\section*{Stability bound for a strained film with a wetting potential}

\subsection*{Premises and conventions}

A film of mean thickness $h_0$ is bonded coherently to a semi-infinite substrate. The axes $x$ and $y$ are parallel to the interface, and $z$ points out of the solid. The mean surface is $z=0$, the interface is $z=-h_0$, and a film of local thickness $h$ has its surface at $z=h-h_0$. Tensile stress is positive. A prime denotes $d/dh$, and $h_x$, $h_{xx}$ are derivatives of $h$ with respect to $x$. Repeated indices $i,j$ are summed.

\begin{itemize}
\item[P1.] Film and substrate are isotropic and linearly elastic, with the same Young's modulus $E$ and Poisson ratio $\nu$. They are in mechanical equilibrium at each instant, without body forces.
\item[P2.] Relative to the substrate the film has a uniform stress-free strain $\varepsilon_m\neq0$ in every direction, the misfit. It is positive when the film has the larger lattice spacing. The interface stays flat and free of dislocations, and the composition does not change.
\item[P3.] The surface energy per unit of true surface area is a smooth function $\gamma(h)>0$ of the local thickness, independent of orientation and strain. Its thickness-dependent part is the wetting potential. The surface is free of traction.
\item[P4.] Matter moves by surface diffusion at uniform temperature, without deposition or evaporation.
\item[P5.] The surface carries a ripple
\begin{equation}\label{eq:ripple}
h=h_0+a\cos kx,\qquad k>0,
\end{equation}
whose amplitude $a$ is small compared with $1/k$, with $h_0$ and with the length over which $\gamma(h)$ varies. Fields are kept to first order in $a$, energies to second order.
\end{itemize}

Angle brackets denote the average over one wavelength $\lambda=2\pi/k$. The symbols $\gamma$, $\gamma'$, $\gamma''$ without an argument stand for the values at $h_0$.

\subsection*{Problem 1. The flat film}

Find the stress and the elastic energy density of the flat film.

\paragraph{Solution.}
A uniform strain of the semi-infinite substrate would cost infinite energy per unit area, so the substrate is unstrained. Coherence then fixes the elastic strain of the film at $-\varepsilon_m$ along $x$ and $y$. The free surface gives $\sigma_{zz}=0$. With $\sigma_{xx}=\sigma_{yy}=\sigma$, Hooke's law reads $-\varepsilon_m=(1-\nu)\sigma/E$, so
\begin{equation}\label{eq:sigma}
\sigma=-\frac{E\,\varepsilon_m}{1-\nu}.
\end{equation}
A positive misfit puts the film in compression. For a stress with $\sigma_{xy}=\sigma_{yz}=0$ the energy density is
\begin{equation}\label{eq:w}
\begin{split}
w={}&\frac{\sigma_{xx}^2+\sigma_{yy}^2+\sigma_{zz}^2}{2E}
-\frac{\nu}{E}\left(\sigma_{xx}\sigma_{yy}+\sigma_{yy}\sigma_{zz}+\sigma_{zz}\sigma_{xx}\right)\\
&+\frac{1+\nu}{E}\,\sigma_{xz}^2 .
\end{split}
\end{equation}
In the flat film it takes the value
\begin{equation}\label{eq:w0}
w_0=\frac{(1-\nu)\,\sigma^2}{E}.
\end{equation}

\subsection*{Problem 2. The stress under a ripple}

Find the stress below the surface \eqref{eq:ripple} to first order in $a$. Show that its first-order part does not depend on $h_0$.

\paragraph{Solution.}
Write the total stress as $\sigma^0_{ij}+s_{ij}$. Here $\sigma^0_{xx}=\sigma^0_{yy}=\sigma$ at every point of the film, and $\sigma^0_{ij}$ is zero otherwise. The misfit is contained in $\sigma^0_{ij}$. The correction $s_{ij}$ is therefore related by Hooke's law to the strain $e_{ij}$ of a continuous displacement.

The field $\sigma^0_{ij}$ exerts no traction on the flat interface, so the traction of $s_{ij}$ is continuous there. By P1 the moduli are continuous too. Hence $s_{ij}$ is the field of one homogeneous half-space, and $h_0$ drops out.

Nothing depends on $y$, so the correction is a plane strain: $e_{yy}=0$ and $s_{yy}=\nu(s_{xx}+s_{zz})$. The outward normal is parallel to $(-h_x,0,1)$. Zero traction means $\sigma_{xz}=h_x\sigma_{xx}$ and $\sigma_{zz}=h_x\sigma_{xz}$ on the surface. To first order,
\begin{equation}\label{eq:bc}
s_{xz}=-\sigma ak\sin kx,\qquad s_{zz}=0\qquad\text{at }z=0 .
\end{equation}
Introduce an Airy function $\Phi$ by
\begin{equation}
s_{xx}=\partial_z^2\Phi,\qquad s_{zz}=\partial_x^2\Phi,\qquad s_{xz}=-\partial_x\partial_z\Phi .
\end{equation}
Equilibrium then holds identically, and compatibility requires $\nabla^4\Phi=0$. The solution that has the symmetry of the ripple and decays as $z\to-\infty$ is
\begin{equation}
\Phi=(c_1+c_2z)\,e^{kz}\cos kx .
\end{equation}
The condition on $s_{zz}$ gives $c_1=0$. Then $s_{xz}=c_2k\sin kx$ at $z=0$, and \eqref{eq:bc} gives $c_2=-\sigma a$. Therefore
\begin{equation}\label{eq:field}
\begin{aligned}
s_{xx}&=-\sigma ak\,(2+kz)\,e^{kz}\cos kx,\\
s_{zz}&=\sigma ak\,(kz)\,e^{kz}\cos kx,\\
s_{xz}&=-\sigma ak\,(1+kz)\,e^{kz}\sin kx .
\end{aligned}
\end{equation}
At the surface $\sigma_{xx}=\sigma(1-2ak\cos kx)$. The magnitude of the stress falls at the crests and rises in the troughs, for either sign of $\sigma$.

\subsection*{Problem 3. The elastic energy}

Find (a) the energy density along the rippled surface and (b) the change $\Delta U$ of the elastic energy per unit of substrate area.

\paragraph{Solution.}
(a) At the surface $s_{zz}=0$ and $s_{yy}=\nu s_{xx}$, and the shear term of \eqref{eq:w} is of second order. Linearising \eqref{eq:w} about the flat film gives
\begin{equation}
w-w_0=\frac{(1-\nu)\sigma}{E}\,(s_{xx}+s_{yy})=\frac{(1-\nu^2)\sigma}{E}\,s_{xx}.
\end{equation}
Define the positive energy density
\begin{equation}\label{eq:A}
A=\frac{(1-\nu^2)\,\sigma^2}{E}=\frac{1+\nu}{1-\nu}\,E\,\varepsilon_m^2 ,
\end{equation}
where the second form follows from \eqref{eq:sigma}. With $s_{xx}=-2\sigma ak\cos kx$ at $z=0$,
\begin{equation}\label{eq:wsurf}
w=w_0-2Aka\cos kx .
\end{equation}

(b) The elastic energy is the volume integral of three terms: the energy density of $\sigma^0_{ij}$, the cross term $\sigma^0_{ij}e_{ij}$, and $\frac12 s_{ij}e_{ij}$. The first gives $w_0$ times the film volume, which the ripple leaves unchanged.

The total stress is in equilibrium, periodic in $x$, free of traction at the surface and zero at infinite depth. The principle of virtual work, applied to one period, gives
\begin{equation}
\int(\sigma^0_{ij}+s_{ij})\,e_{ij}\,dV=0 .
\end{equation}
The cross term thus contributes $-\int s_{ij}e_{ij}\,dV$, and the net change is $-\frac12\int s_{ij}e_{ij}\,dV$. This integrand is of second order, so the region may be replaced by $z<0$. In plane strain,
\begin{equation}
\Delta U=-\frac{1+\nu}{2E}\int_{-\infty}^0
\left\langle(1-\nu)(s_{xx}^2+s_{zz}^2)+2\left(-\nu s_{xx}s_{zz}+s_{xz}^2\right)\right\rangle dz .
\end{equation}
Insert \eqref{eq:field} and put $\zeta=kz$. The averages of $\cos^2kx$ and $\sin^2kx$ are $1/2$. The integrals of $e^{2\zeta}$, $\zeta e^{2\zeta}$ and $\zeta^2e^{2\zeta}$ over $\zeta<0$ are $1/2$, $-1/4$ and $1/4$. Term by term,
\begin{equation}\label{eq:dU}
\Delta U=-\frac{(1+\nu)\,\sigma^2a^2k}{4E}
\left[\frac32(1-\nu)-\frac{\nu}{2}+\frac12\right]
=-\frac12\,Aka^2 .
\end{equation}
Every ripple lowers the elastic energy.

\subsection*{Problem 4. Free energy and chemical potential}

Add the surface energy. Find (a) the change $\Delta F$ of the free energy per unit of substrate area and (b) the chemical potential $\mu$ along the surface, for an atomic volume $\Omega$.

\paragraph{Solution.}
(a) The surface energy per unit of substrate area is $\langle\gamma(h)\sqrt{1+h_x^2}\,\rangle$. To second order the quantity in brackets is
\begin{equation}
\gamma+\gamma'a\cos kx+\frac12\gamma''a^2\cos^2kx+\frac12\gamma a^2k^2\sin^2kx .
\end{equation}
The term in $\gamma'$ averages to zero, and the last two terms average to $(\gamma''+\gamma k^2)a^2/4$. Adding \eqref{eq:dU} gives
\begin{equation}\label{eq:g}
\Delta F=\frac{a^2}{4}\,g(k),\qquad g(k)=\gamma k^2-2Ak+\gamma'' .
\end{equation}
The three terms of $g$ are the cost of extra area, the gain from elastic relaxation, and the contribution of the wetting potential. The last is independent of $k$ and is a cost when $\gamma''>0$.

(b) Up to a constant, $\mu$ is $\Omega$ times the variational derivative of the free energy with respect to $h$. By Eshelby's theorem, coherent material added at a traction-free surface changes the elastic energy by $w$ per unit of added volume. The surface part follows from the Euler--Lagrange expression:
\begin{equation}
\gamma'(h)\sqrt{1+h_x^2}-\frac{\partial}{\partial x}\frac{\gamma(h)\,h_x}{\sqrt{1+h_x^2}}
=\frac{\gamma'(h)}{\sqrt{1+h_x^2}}-\frac{\gamma(h)\,h_{xx}}{(1+h_x^2)^{3/2}} .
\end{equation}
With the curvature $\kappa=-h_{xx}/(1+h_x^2)^{3/2}$, positive at a crest,
\begin{equation}\label{eq:mu}
\mu=\Omega\left[w+\gamma(h)\,\kappa+\frac{\gamma'(h)}{\sqrt{1+h_x^2}}\right].
\end{equation}
To first order $\kappa=ak^2\cos kx$ and $\gamma'(h)=\gamma'+\gamma''a\cos kx$. Together with \eqref{eq:wsurf},
\begin{equation}\label{eq:mulin}
\mu=\Omega\,(w_0+\gamma')+\Omega\,g(k)\,a\cos kx .
\end{equation}
The slope $\gamma'$ shifts $\mu$ uniformly and drives no flux. The two routes to $g$ agree: \eqref{eq:mulin} gives $\langle\mu\cos kx\rangle/\Omega=ag/2$, which equals $d\Delta F/da$ from \eqref{eq:g}.

\subsection*{Problem 5. The growth rate}

Mobile atoms of areal density $n_s$ diffuse along the surface with diffusivity $D_s$ at temperature $T$; both $n_s$ and $D_s$ are constants. Find $a(t)$ and show that the free energy does not increase.

\paragraph{Solution.}
Let $\xi$ be the arc length along the profile. The Nernst--Einstein relation gives the flux $J$ of atoms per unit length and time, and conservation of volume gives the motion of the surface:
\begin{equation}
J=-\frac{D_sn_s}{k_BT}\,\frac{\partial\mu}{\partial\xi},\qquad
\frac{\partial h}{\partial t}=-\Omega\,\frac{\partial J}{\partial x}.
\end{equation}
To first order $\partial/\partial\xi=\partial/\partial x$. Inserting \eqref{eq:mulin} gives $da/dt=\omega a$, so $a(t)=a(0)\,e^{\omega t}$ with
\begin{equation}\label{eq:omega}
\omega(k)=-Bk^2\left(\gamma k^2-2Ak+\gamma''\right),\qquad
B=\frac{D_sn_s\Omega^2}{k_BT}>0 .
\end{equation}
A ripple decays where $g(k)>0$ and grows where $g(k)<0$. From \eqref{eq:g} and \eqref{eq:omega},
\begin{equation}
\frac{d\Delta F}{dt}=\frac12\,a^2g\,\omega=-\frac12\,Bk^2g^2a^2\le0 .
\end{equation}

\subsection*{Problem 6. The stability bound}

Call the flat film linearly stable when every ripple decays. (a) Find the necessary and sufficient condition. (b) For $\gamma''\ge0$ and a film that violates the condition, find the band of growing ripples and the fastest one.

\paragraph{Solution.}
(a) The stress $\sigma^0_{ij}$, the moduli and the surface energy are isotropic in the plane. A ripple of any direction therefore has the rate \eqref{eq:omega}, with $k$ the magnitude of its wave vector. A general small perturbation is a sum of such ripples, which evolve independently at first order. The uniform component is fixed by conservation of volume. Stability thus means $g(k)>0$ for all $k>0$.

Complete the square:
\begin{equation}\label{eq:square}
g(k)=\gamma\,(k-k_*)^2+\gamma''-\frac{A^2}{\gamma},\qquad k_*=\frac{A}{\gamma}.
\end{equation}
Since $k_*>0$, the minimum lies among the admissible wave numbers, and its value is $\gamma''-A^2/\gamma$. Under P1--P5 the flat film is linearly stable to all ripples precisely when
\begin{equation}\label{eq:bound}
\boxed{\;\gamma''(h_0)>\frac{A^2}{\gamma(h_0)}=\frac{(1-\nu^2)^2\,\sigma^4}{E^2\,\gamma(h_0)}\;}
\end{equation}
At equality the ripple with $k=k_*$ is neutral and all others decay. The bound contains neither the mobility $B$ nor the sign of $\sigma$. A strained film with $\gamma''\le0$ violates it at any misfit. For $\gamma''>0$, \eqref{eq:A} turns it into a limit on the misfit:
\begin{equation}\label{eq:emax}
|\varepsilon_m|<\varepsilon_{\max}=\left[\frac{1-\nu}{1+\nu}\,\frac{\sqrt{\gamma\gamma''}}{E}\right]^{1/2}.
\end{equation}

(b) Introduce
\begin{equation}\label{eq:Lambda}
q=\frac{k}{k_*},\qquad \Lambda=\frac{\gamma\gamma''}{A^2},
\end{equation}
so that \eqref{eq:bound} reads $\Lambda>1$. The rate becomes
\begin{equation}\label{eq:scaled}
\omega=\frac{BA^4}{\gamma^3}\,q^2\left(2q-q^2-\Lambda\right).
\end{equation}
For $0\le\Lambda<1$ it is positive between the roots of the bracket:
\begin{equation}\label{eq:band}
q_-<q<q_+,\qquad q_\pm=1\pm\sqrt{1-\Lambda}.
\end{equation}
The condition $d\omega/dq=0$ with $q>0$ gives $2q^2-3q+\Lambda=0$. Because $\omega\to-\infty$ at large $q$, the larger root is the maximum:
\begin{equation}\label{eq:qm}
q_m=\frac{3+\sqrt{9-8\Lambda}}{4}.
\end{equation}
For constant $\gamma$ we have $\Lambda=0$: all ripples with $k<2k_*$ grow, and $q_m=3/2$. A positive $\gamma''$ makes $q_->0$ and so removes the longest waves from the band. As $\Lambda\to1$ the band closes on $q=1$. The instability therefore sets in at the finite wavelength $2\pi\gamma/A$.

\subsection*{Problem 7. Critical thickness for an exponential wetting potential}

Take the model
\begin{equation}\label{eq:model}
\gamma(h)=\gamma_f+\Delta\gamma\,e^{-h/\ell},
\end{equation}
with positive constants $\gamma_f$, $\Delta\gamma$ and $\ell$. It falls from $\gamma_f+\Delta\gamma$ at zero thickness to $\gamma_f$ for a thick film. Find the range of stable thicknesses, the wavelength at onset, and the dependence on misfit for $A\ell\ll\gamma_f$.

\paragraph{Solution.}
Put $u=\Delta\gamma\,e^{-h_0/\ell}$. Then $\gamma=\gamma_f+u$ and $\gamma''=u/\ell^2$, and \eqref{eq:bound} becomes
\begin{equation}\label{eq:ucond}
u\,(\gamma_f+u)>A^2\ell^2 .
\end{equation}
The left side increases with $u$, so the condition is $u>u_c$, with the positive root
\begin{equation}\label{eq:uc}
u_c=\sqrt{\left(\frac{\gamma_f}{2}\right)^2+A^2\ell^2}-\frac{\gamma_f}{2}.
\end{equation}
As $h_0$ grows from zero, $u$ falls monotonically from $\Delta\gamma$ towards zero. If $\Delta\gamma\le u_c$, no thickness is stable. If $\Delta\gamma>u_c$, the film is stable for
\begin{equation}\label{eq:hc}
0<h_0<h_c=\ell\,\ln\frac{\Delta\gamma}{u_c}
\end{equation}
and unstable for $h_0>h_c$. The neutral ripple at $h_c$ has the wavelength
\begin{equation}\label{eq:lc}
\lambda_c=\frac{2\pi\,(\gamma_f+u_c)}{A}.
\end{equation}
To display the dependence on misfit, substitute $u_c=A^2\ell^2/(\gamma_f+u_c)$ in \eqref{eq:hc}:
\begin{equation}\label{eq:hlog}
h_c=\ell\,\ln\frac{\gamma_f\,\Delta\gamma}{A^2\ell^2}+\ell\,\ln\left(1+\frac{u_c}{\gamma_f}\right).
\end{equation}
Since $u_c<A^2\ell^2/\gamma_f$, the second term lies between $0$ and $\ell\,(A\ell/\gamma_f)^2$. In the first term $A^2\propto\varepsilon_m^4$. For $A\ell\ll\gamma_f$, halving the misfit therefore raises $h_c$ by $4\ell\ln2$, up to a term smaller than that bound.

\subsection*{Problem 8. A silicon--germanium wetting layer on silicon}

Model a Si$_{0.5}$Ge$_{0.5}$ layer on Si by P1--P5 and \eqref{eq:model}. The compiled elastic constants of Si (Oses 2018) are $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa. Assume that film and substrate are both isotropic, with the Voigt averages of these constants as bulk and shear moduli:
\begin{equation}\label{eq:voigt}
K=\frac{C_{11}+2\cdot C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3\cdot C_{44}}{5}.
\end{equation}
Assume further a misfit $\varepsilon_m=2\,\%$ and the wetting parameters $\gamma_f=1.2$~J/m$^2$, $\Delta\gamma=0.2$~J/m$^2$ and $\ell=0.5$~nm. The results rest on these assumed parameters and are those of the model layer.

\begin{itemize}
\item[(a)] Find $\sigma$ and $A$.
\item[(b)] Test layers of thickness 1, 2 and 3~nm for stability.
\item[(c)] Find the critical thickness and the wavelength at onset.
\item[(d)] For the 3~nm layer at $T=900$~K, find the growing wavelengths and the shortest growth time. Use the assumed values $D_s=10000$~nm$^2$/s, $n_s=7$~nm$^{-2}$ and $\Omega=0.02$~nm$^3$.
\item[(e)] Find the misfit below which the 3~nm layer is stable, and the critical thickness at half the assumed misfit.
\end{itemize}

\paragraph{Solution.}
(a) Equation \eqref{eq:voigt} gives $K=97.8$~GPa and $G=68.0$~GPa. The relations of isotropic elasticity give
\begin{equation}
E=\frac{KG}{K/3+G/9}=166\ \text{GPa},\qquad
\nu=\frac{K/2-G/3}{K+G/3}=0.218.
\end{equation}
From \eqref{eq:sigma} and \eqref{eq:A},
\begin{equation}
\sigma=-4.24\ \text{GPa},\qquad A=103\ \text{MPa}.
\end{equation}
The model layer is in compression.

(b) Evaluate both sides of \eqref{eq:bound} with \eqref{eq:model}. Each is an energy per fourth power of length, or equivalently a stress per length.

\begin{center}
\begin{tabular}{cccccl}
\hline
$h_0$ & $\gamma$ & $\gamma''$ & $A^2/\gamma$ & $\Lambda$ & flat film\\
(nm) & (J/m$^2$) & (MPa/nm) & (MPa/nm) & & \\
\hline
1 & 1.227 & 108 & 8.68 & 12.5 & stable\\
2 & 1.204 & 14.7 & 8.85 & 1.66 & stable\\
3 & 1.200 & 1.98 & 8.87 & 0.224 & unstable\\
\hline
\end{tabular}
\end{center}

The thickest layer has $\gamma''>0$ and is nevertheless unstable: a convex wetting potential is necessary for stability but not sufficient.

(c) Equation \eqref{eq:uc} gives $u_c=2.21$~mJ/m$^2$. This is less than $\Delta\gamma$, so a stable range exists. From \eqref{eq:hc} and \eqref{eq:lc},
\begin{equation}
h_c=2.25\ \text{nm},\qquad \lambda_c=73.2\ \text{nm}.
\end{equation}
The critical thickness lies between the second and third thicknesses of the table, as the values of $\Lambda$ require. Here $A\ell/\gamma_f=0.0430$, so the first term of \eqref{eq:hlog} gives $h_c$ with an error below $\ell\,(A\ell/\gamma_f)^2\approx0.924$~pm. The decay length of the field \eqref{eq:field} at onset is $\lambda_c/2\pi=11.7$~nm. It exceeds $h_c$, so the stress of the neutral ripple extends into the substrate.

(d) For $\Lambda=0.224$, \eqref{eq:band} and \eqref{eq:qm} give $q_-=0.119$, $q_+=1.88$ and $q_m=1.42$. With $\lambda=2\pi\gamma/(Aq)$, the growing ripples have
\begin{equation}
38.9\ \text{nm}<\lambda<615\ \text{nm},
\end{equation}
and the fastest has $\lambda_m=51.4$~nm. The mobility in \eqref{eq:omega} is $B=361$~nm$^6$/(eV\,s). By \eqref{eq:scaled} the fastest ripple grows by a factor $e$ in the time
\begin{equation}
\frac{1}{\omega(q_m)}=\frac{\gamma^3}{BA^4\,q_m^2\,(2q_m-q_m^2-\Lambda)}=5.6\ \text{s}.
\end{equation}
This time is inversely proportional to the assumed $D_s$. The band and the critical thickness do not depend on $D_s$.

(e) At $h_0=3$~nm, \eqref{eq:emax} gives $\varepsilon_{\max}=1.38\,\%$. Half the assumed misfit lies below this limit. Halving the misfit divides $A$ by four, and \eqref{eq:uc} and \eqref{eq:hc} then give $h_c=3.64$~nm. The increase of 1.385~nm compares with $4\ell\ln2=1.386$~nm from Problem 7. The model layer of thickness 3~nm, unstable at the assumed misfit, is stable to all small ripples at half that misfit.

The two sides of the bound \eqref{eq:bound}, $\gamma''$ and $A^2/\gamma$, are compared in the figure as functions of $h_0$, for $\varepsilon_m=2\,\%$ and for half that misfit, with $\gamma_f$, $\Delta\gamma$ and $\ell$ at their assumed values. The wetting term $\gamma''$ falls exponentially while $A^2/\gamma$ is nearly constant, and the flat film is stable to the left of their crossing. Halving the misfit leaves $\gamma''$ unchanged and divides $A^2/\gamma$ by 16, which moves the crossing from $h_c=2.25$~nm to 3.64~nm.

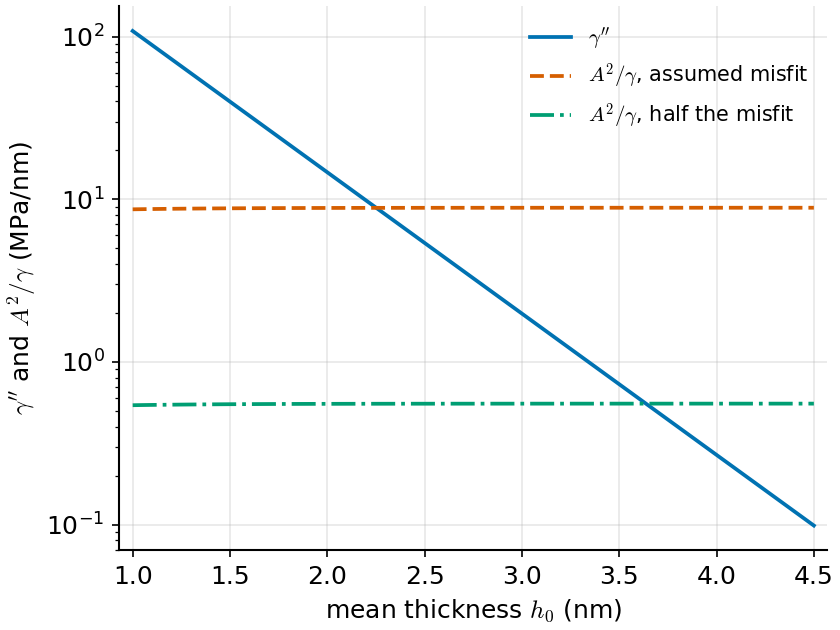

